# Where is the surface of a blurred electrode?

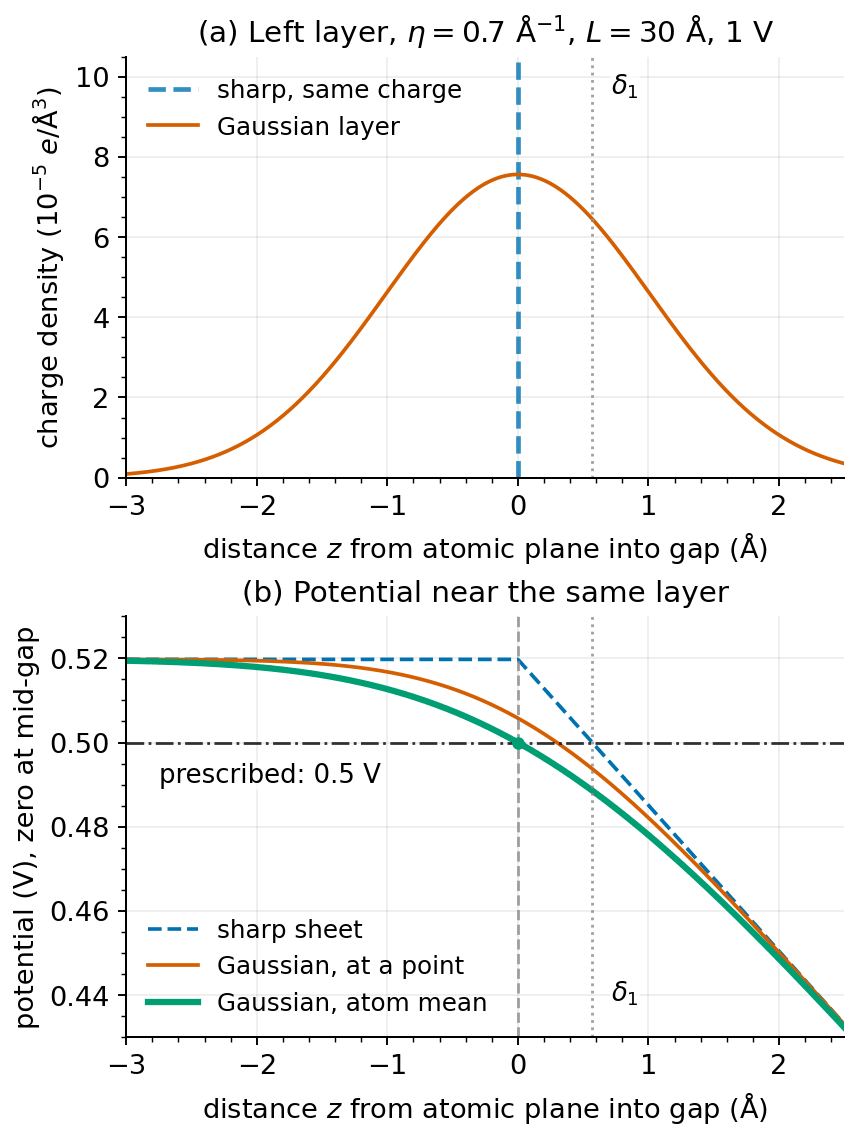

Two flat, single layers of atoms face each other 30 Å apart, with 1 V between them. In this classical model each atom's charge is a soft cloud, wide enough to merge with its neighbours into an even layer. Panel (a) shows the left layer: its charge is centred exactly on the atoms.

Panel (b) adds the potential. First squeeze the charge into a sheet (blue): the potential is level behind it, then falls steadily across the gap. Now let the charge spread (orange). The sharp corner becomes a bend, and the potential at the atomic plane drops.

An atom's cloud also samples the potential across its own width. That average (green) is what the battery fixes, and at the atomic plane it is exactly 0.5 V.

The blue line reaches 0.5 V only further into the gap, at $\delta_1$. Sharp plates placed there would hold the same charge at the same voltage. Read off $\delta_1$ and subtract it twice from 30 Å, once per electrode: the shorter gap stores about 4% more charge per volt than sharp plates at the atomic planes.

So the electrode's electrical surface lies in front of its atoms, although its charge is centred on them.